Steady fraction of radical sites on diamond during hydrogen-driven growth

In the model treated here, a diamond surface is covered with bonded hydrogen, and a carbon precursor can attach where a hydrogen atom has been removed and a dangling bond is left. Hydrogen atoms from the gas both create these radical sites and destroy them. We derive the steady fraction of such sites, the time needed to establish it, and the condition under which it is independent of the density of atomic hydrogen. At each paragraph marked "Predict", settle on an answer before reading the step that follows.

1. Premises and notation

Write C–H for a hydrogen-terminated surface carbon atom, called a closed site, and C• for a radical site, called an open site. Square brackets denote number densities, in particles per unit volume, in the gas next to the surface. T is the temperature and k_B is the Boltzmann constant. The fraction of sites open at time t is θ(t), and its steady value is f.

P1 (sites). The surface has a fixed number N of equivalent sites per unit area. Each site is either closed or open, and its reaction rates do not depend on the states of its neighbours.

P2 (reactions). Three reactions change the state of a site.

Reaction 1, abstraction: C–H + H → C• + H₂
Reaction 2, capping: C• + H → C–H
Reaction 3, reverse abstraction: C• + H₂ → C–H + H

Thermal cleavage of the C–H bond, desorption of H₂, ion impact and pairing of dangling bonds are excluded from the model. The attachment of carbon is added in Section 9.

P3 (gas). The plasma acts as a reservoir that holds [H] and [H₂] at constant positive values. The particles moving toward the surface have Maxwell velocity distributions with these densities and with the temperature T of the surface.

P4 (collisions). Each site presents an area 1/N to the gas. When the gas reactant of reaction i strikes a site in the state that this reaction requires, it reacts with probability sᵢ > 0 if the kinetic energy of its motion normal to the surface is at least a threshold Eᵢ ≥ 0. Below the threshold it does not react. The constants sᵢ and Eᵢ do not depend on temperature or density. Collisions are independent of one another and of the history of the site.

2. From gas densities to rates per site

Predict: How does the number of reactive collisions per second at one site depend on the gas density, and how does it depend on the threshold energy?

Take a gas species of mass m and density n, and let u be its velocity component toward the surface. By P3 the normalized distribution of u is

φ(u) = √(m/(2πk_BT)) exp(−mu²/(2k_BT)).

The particles of velocity u that reach the surface within a time dt are those that start within a distance u dt of it. The number arriving per unit area and time with velocities between u and u + du is therefore n u φ(u) du. To count those above a threshold E, integrate from u = √(2E/m) to infinity. With the substitution ε = mu²/2, for which u du = dε/m, this flux is

J(E) = n √(m/(2πk_BT)) (1/m) ∫ exp(−ε/(k_BT)) dε,

where ε runs from E to infinity. The integral equals k_BT exp(−E/(k_BT)), so

J(E) = n v exp(−E/(k_BT)), with v = √(k_BT/(2πm)).   (1)

Setting E = 0 shows that nv is the total arrival flux. The exponential is thus the fraction of arrivals that clear the threshold.

By P4, the reaction rate at one site in the required state is J(Eᵢ) multiplied by the area 1/N and by the probability sᵢ. It has the form kᵢn, with

kᵢ = (sᵢvᵢ/N) exp(−Eᵢ/(k_BT)).   (2)

Here v₁ = v₂ = v_H is evaluated with the mass of H, and v₃ with the mass of H₂. Each kᵢ has the dimension of volume per time, so kᵢn is a probability per unit time. The rate is proportional to the density and falls exponentially with the threshold.

3. The site balance

Predict: Which of the three rates should be multiplied by θ, and which by 1 − θ?

Abstraction needs a closed site, and by P1 the closed fraction is 1 − θ. Capping and reverse abstraction each need an open site. Averaged over all sites, the numbers of events per site and per unit time are

r₁ = k₁[H](1 − θ),   r₂ = k₂[H]θ,   r₃ = k₃[H₂]θ.   (3)

Each event of reaction 1 adds one open site, and each event of reaction 2 or 3 removes one. Since N is fixed,

dθ/dt = k₁[H](1 − θ) − k₂[H]θ − k₃[H₂]θ.   (4)

Define the opening rate a of a closed site and the closing rate b of an open site by

a = k₁[H],   b = k₂[H] + k₃[H₂].   (5)

By P3 and P4 both are positive constants. The balance becomes

dθ/dt = a(1 − θ) − bθ.   (6)

At θ = 0 the right side is a > 0, and at θ = 1 it is −b < 0. A fraction that starts between 0 and 1 therefore stays in that interval.

4. The steady fraction

Predict: Is the steady open fraction the ratio a/b of the opening rate to the closing rate? What happens to it if [H] and [H₂] are both doubled?

In the steady state the left side of (6) vanishes, so a(1 − f) = bf. The ratio a/b is therefore f/(1 − f), the number of open sites per closed site. Collecting the terms in f gives a = (a + b)f, or

f = a/(a + b) = k₁[H]/(k₁[H] + k₂[H] + k₃[H₂]).   (7)

Because [H] is positive, we may divide numerator and denominator by it. This gives the main result:

f = k₁/(k₁ + k₂ + k₃[H₂]/[H]).   (8)

The coefficient k₁ appears in the denominator because each abstraction uses up a closed site and so reduces the supply for further abstraction. This term keeps f below 1 however fast abstraction is.

The two densities enter (8) through their ratio. Doubling both at fixed temperature doubles a and b together and leaves f unchanged.

5. Reaching the steady state

Predict: Start one surface fully closed and another fully open. Do they reach the same fraction, and is the time they need set by a, by b or by both?

Let δ = θ − f be the departure from the steady value. Insert θ = f + δ into (6):

dδ/dt = [a − (a + b)f] − (a + b)δ.

The bracket is zero by (7). What remains is a first-order linear equation whose solution is an exponential. With the initial value θ₀,

θ(t) = f + (θ₀ − f) exp(−t/τ),   (9)

τ = 1/(a + b) = 1/((k₁ + k₂)[H] + k₃[H₂]).   (10)

Since τ is positive, every initial state tends to the same f, and the steady state is stable. Both rates enter τ because an excess of open sites has two effects: it increases the number of closing events and it decreases the number of opening events. Equation (8) describes the surface under P1 to P4 once the initial departure has decayed, as (9) prescribes, over times long compared with τ.

6. When atomic hydrogen drops out

Predict: Raise [H] without limit at fixed [H₂] and T. Does the surface become fully open?

It does not, because the atoms that open sites also cap them. As [H] grows, the last term in the denominator of (8) tends to zero, and f rises toward the plateau value

f_max = k₁/(k₁ + k₂).   (11)

This value contains no gas density. Reactions 1 and 2 are both first order in [H], so [H] cancels from their competition. By (2), the factor v_H/N cancels as well.

Predict: For the reverse step to be dropped from (8), must k₃ be small compared with k₁, or is a different comparison needed?

The comparison has to include the densities. Factor k₁ + k₂ out of the denominator of (8) and define a crossover density

n_c = k₃[H₂]/(k₁ + k₂).   (12)

Then

f = f_max/(1 + n_c/[H]) = f_max [H]/([H] + n_c).   (13)

At [H] = n_c the open fraction is half its plateau value. The relative shortfall from the plateau follows from (13):

Δ = (f_max − f)/f_max = n_c/([H] + n_c).   (14)

To measure the response of f to atomic hydrogen, take the logarithm of (13), which is ln f = ln f_max + ln[H] − ln([H] + n_c). Differentiation at fixed [H₂] and T gives

∂ ln f/∂ ln[H] = 1 − [H]/([H] + n_c) = Δ.   (15)

One number therefore gives both the error made by dropping the reverse step and the remaining sensitivity to [H]. For a chosen tolerance η between 0 and 1, solving Δ ≤ η for [H] gives

[H] ≥ n_c(1 − η)/η.   (16)

This is the quantitative meaning of a negligible reverse step: k₃[H₂] must be small compared with (k₁ + k₂)[H]. In that limit the open fraction is independent of the density of atomic hydrogen.

In the opposite limit, [H] ≪ n_c, equation (13) reduces to f ≈ f_max[H]/n_c = k₁[H]/(k₃[H₂]). The open fraction is then proportional to [H], and the sensitivity (15) tends to 1.

7. What still depends on atomic hydrogen

Predict: On the plateau, doubling [H] leaves f unchanged. Would an observer who watches a single site notice any difference?

Let S(t) be the probability that a site closed at time zero has not yet opened at time t. By P4 it opens in the next interval dt with probability a dt, whatever its history. Hence dS/dt = −aS and S = exp(−at). The probability of opening between t and t + dt is a exp(−at) dt. Multiplying by t and integrating from zero to infinity gives the mean duration of a closed period. The same argument with b in place of a applies to an open period:

t_closed = 1/a,   t_open = 1/b.   (17)

By the law of large numbers, the share of time that the site spends open over many cycles is

t_open/(t_open + t_closed) = (1/b)/(1/b + 1/a) = a/(a + b),

which reproduces (7). When k₃[H₂] ≪ k₂[H], the surface is on the plateau, with t_closed = 1/(k₁[H]) and t_open ≈ 1/(k₂[H]). In this limit, doubling [H] halves both durations. The observer sees the site open twice as often and stay open half as long.

Predict: In the steady state the surface neither gains nor loses hydrogen. Does it leave the gas unchanged?

Reactions 1 and 2 each remove one H atom from the gas, and reaction 3 returns one. The net loss of atoms per site and per unit time is r₁ + r₂ − r₃. The steady balance says that r₁ = r₂ + r₃, so this loss equals 2r₂. The net production of H₂ is r₁ − r₃ = r₂. The surface thus carries out the overall reaction 2H → H₂.

Define the recombination coefficient γ as the net number of atoms lost per atom arriving. The loss per unit area and time is 2Nr₂, and the arrival flux from (1) is [H]v_H. With (2) and (3),

γ = 2Nk₂f/v_H = 2s₂ exp(−E₂/(k_BT)) f.   (18)

Equilibrium would require, by the principle of detailed balance, that reaction 1 and its reverse proceed at equal rates. Here r₁ − r₃ = r₂ is positive. The steady state is therefore a driven one, maintained by the supply of atoms assumed in P3.

8. The effect of temperature

Predict: By (2), heating increases all three rate coefficients. Must it increase f? Is the apparent activation energy of f equal to E₁?

Hold the ratio ρ = [H₂]/[H] fixed and define the apparent activation energy as E_app = k_BT² d ln f/dT. From Section 4,

f/(1 − f) = a/b = k₁/(k₂ + k₃ρ).   (19)

We differentiate the logarithm of each side. On the left,

d ln(f/(1 − f))/dT = (1/f + 1/(1 − f)) df/dT = (1/(1 − f)) d ln f/dT.

On the right, each coefficient is proportional to √T exp(−Eᵢ/(k_BT)), so

k_BT² d ln kᵢ/dT = Eᵢ + k_BT/2.

Let w = k₂/(k₂ + k₃ρ) be the share of closing events that are due to capping. The denominator of (19) then obeys

d ln(k₂ + k₃ρ)/dT = w d ln k₂/dT + (1 − w) d ln k₃/dT.

The weights w and 1 − w add to 1, so the terms k_BT/2 cancel between numerator and denominator. Multiplying by 1 − f leaves

E_app = (1 − f)[E₁ − wE₂ − (1 − w)E₃].   (20)

Heating raises f when the threshold for opening exceeds the weighted mean threshold for closing, and lowers f when the order is reversed. As [H] grows without limit at fixed [H₂] and T, w tends to 1, and E_app tends to (1 − f_max)(E₁ − E₂).

9. Adding the growth step

To let the surface take up carbon, we extend P2 by one reaction.

P5 (carbon attachment). Methyl radicals of constant density [CH₃] arrive as in P3 and attach irreversibly to open sites as in P4, with probability s_g and threshold E_g. An attachment turns one open site into one closed site and leaves N unchanged.

The coefficient k_g follows from (2) with the methyl mass. The attachment rate at an open site is g = k_g[CH₃].

Predict: Growth consumes open sites. With which rate must g be compared to decide whether (8) still serves?

Attachment is a third way of closing a site, so b is replaced by b + g in (6). The steps that led to (7) now give the steady fraction

f_g = a/(a + b + g) = f/(1 + gτ).   (21)

The rate for comparison is 1/τ = a + b. Growth lowers the open fraction by the relative amount gτ/(1 + gτ), which is less than gτ. Equation (8) therefore holds during growth, within this bound, when gτ ≪ 1.

Inserting (5) into (21) and dividing numerator and denominator by k₁ + k₂ gives

f_g = f_max [H]/([H] + n_c + g/(k₁ + k₂)).   (22)

Comparison with (13) shows that attachment moves the crossover to a higher density and leaves the plateau value unchanged. The number of attachments per site and per unit time is g f_g. At large [H] it tends to k_g[CH₃]f_max, which is proportional to the methyl density and independent of [H].

10. Numerical illustration: a model of diamond(100) in a microwave plasma

Take a surface at T = 1200 K under a gas at a pressure P = 15 kPa. Next to the surface, let the mole fraction of H be 0.01 and that of CH₃ be 0.0001, the rest being H₂. The masses of H, H₂ and CH₃ are 1.008 amu, 2.016 amu and 15.035 amu.

The following surface parameters are assumed round values. The results that follow belong to this model and are not measured properties of diamond.

Site density: N = 1.5 × 10¹⁵ cm⁻²
Abstraction: s₁ = 1, E₁ = 0.3 eV
Capping: s₂ = 0.4, E₂ = 0 eV
Reverse abstraction: s₃ = 0.2, E₃ = 0.7 eV
Methyl attachment: s_g = 0.5, E_g = 0 eV

The ideal gas law gives a total density P/(k_BT) = 9.05 × 10¹⁷ cm⁻³. Hence [H] = 9.05 × 10¹⁵ cm⁻³, [H₂] = 8.96 × 10¹⁷ cm⁻³ and [CH₃] = 9.05 × 10¹³ cm⁻³.

The thermal energy is k_BT = 0.103 eV. Equation (1) gives v_H = 1260 m/s and v₃ = 888 m/s, and (2) then gives

k₁ = 4.60 × 10⁻¹² cm³/s,
k₂ = 3.35 × 10⁻¹¹ cm³/s,
k₃ = 1.36 × 10⁻¹⁴ cm³/s.

Predict: H₂ molecules outnumber H atoms by a factor of 99. Which of the two species closes more sites?

The atoms do, because the ratio k₃/k₂ = 4.06 × 10⁻⁴ outweighs the excess of molecules. An open site is capped at the rate k₂[H] = 3.03 × 10⁵ s⁻¹ and closed by H₂ at the rate k₃[H₂] = 1.22 × 10⁴ s⁻¹. Capping accounts for the share w = 0.961 of the closing events. A closed site opens at the rate a = 4.16 × 10⁴ s⁻¹.

Equations (8) and (11) give

f = 0.117,   f_max = 0.121.

The crossover density (12) is n_c = 3.20 × 10¹⁴ cm⁻³, and [H] is 28.3 times this value. The shortfall (14) is Δ = 3.4 %. By (16), reducing it to 1 % would take [H] = 3.17 × 10¹⁶ cm⁻³ at the same [H₂].

The relaxation time (10) is τ = 2.80 × 10⁻⁶ s. By (17), a site stays closed for 2.40 × 10⁻⁵ s and open for 3.17 × 10⁻⁶ s on average. The recombination coefficient (18) is γ = 0.0933. The apparent activation energy (20) is 0.241 eV, which is below E₁.

Predict: Hold [H₂] and T fixed and raise [H] tenfold. Which changes by the larger factor, f or τ?

Equations (8), (14) and (10), evaluated at 1/100, 1/10, 1 and 10 times the density above, give

[H] = 9.05 × 10¹³ cm⁻³:   f = 0.0266,   Δ = 78 %,   τ = 6.40 × 10⁻⁵ s
[H] = 9.05 × 10¹⁴ cm⁻³:   f = 0.0893,   Δ = 26 %,   τ = 2.14 × 10⁻⁵ s
[H] = 9.05 × 10¹⁵ cm⁻³:   f = 0.117,   Δ = 3.4 %,   τ = 2.80 × 10⁻⁶ s
[H] = 9.05 × 10¹⁶ cm⁻³:   f = 0.120,   Δ = 0.35 %,   τ = 2.89 × 10⁻⁷ s

In the last two steps the relaxation time changes by the larger factor; in the first, f does. The last tenfold step shortens τ by a factor of 9.69 and raises f by 3.2 %. The first tenfold step, which passes through n_c, multiplies f by 3.35.

Finally, the methyl attachment rate at an open site is g = 981 s⁻¹, so gτ = 0.00275. By (21), growth lowers the open fraction by a relative amount of 0.27 %, to f_g = 0.116. The growing model surface at 1200 K thus has 11.6 % of its sites open, compared with the value k₁/(k₁ + k₂) = 12.1 % that it approaches at high density of atomic hydrogen.

The steady open fraction is plotted against [H] on logarithmic axes, as f from (13) and as f_g from (22), with T = 1200 K, [H₂] = 8.96 × 10¹⁷ cm⁻³ and [CH₃] = 9.05 × 10¹³ cm⁻³ held fixed. Well below n_c = 3.20 × 10¹⁴ cm⁻³ both fractions are proportional to [H], and well above it, where the example lies, they level off at the same plateau f_max = 0.121. Methyl attachment only shifts the crossover to a density higher by 8.1 %, so the two curves stay close together.

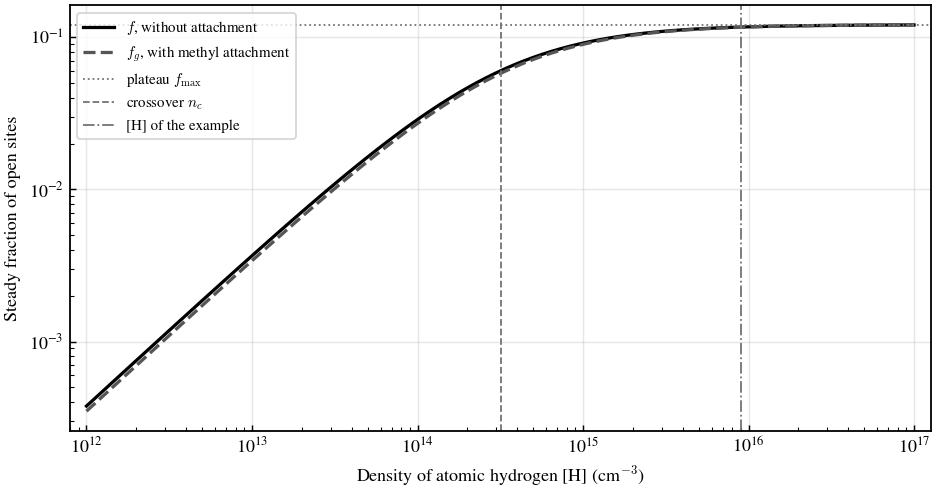

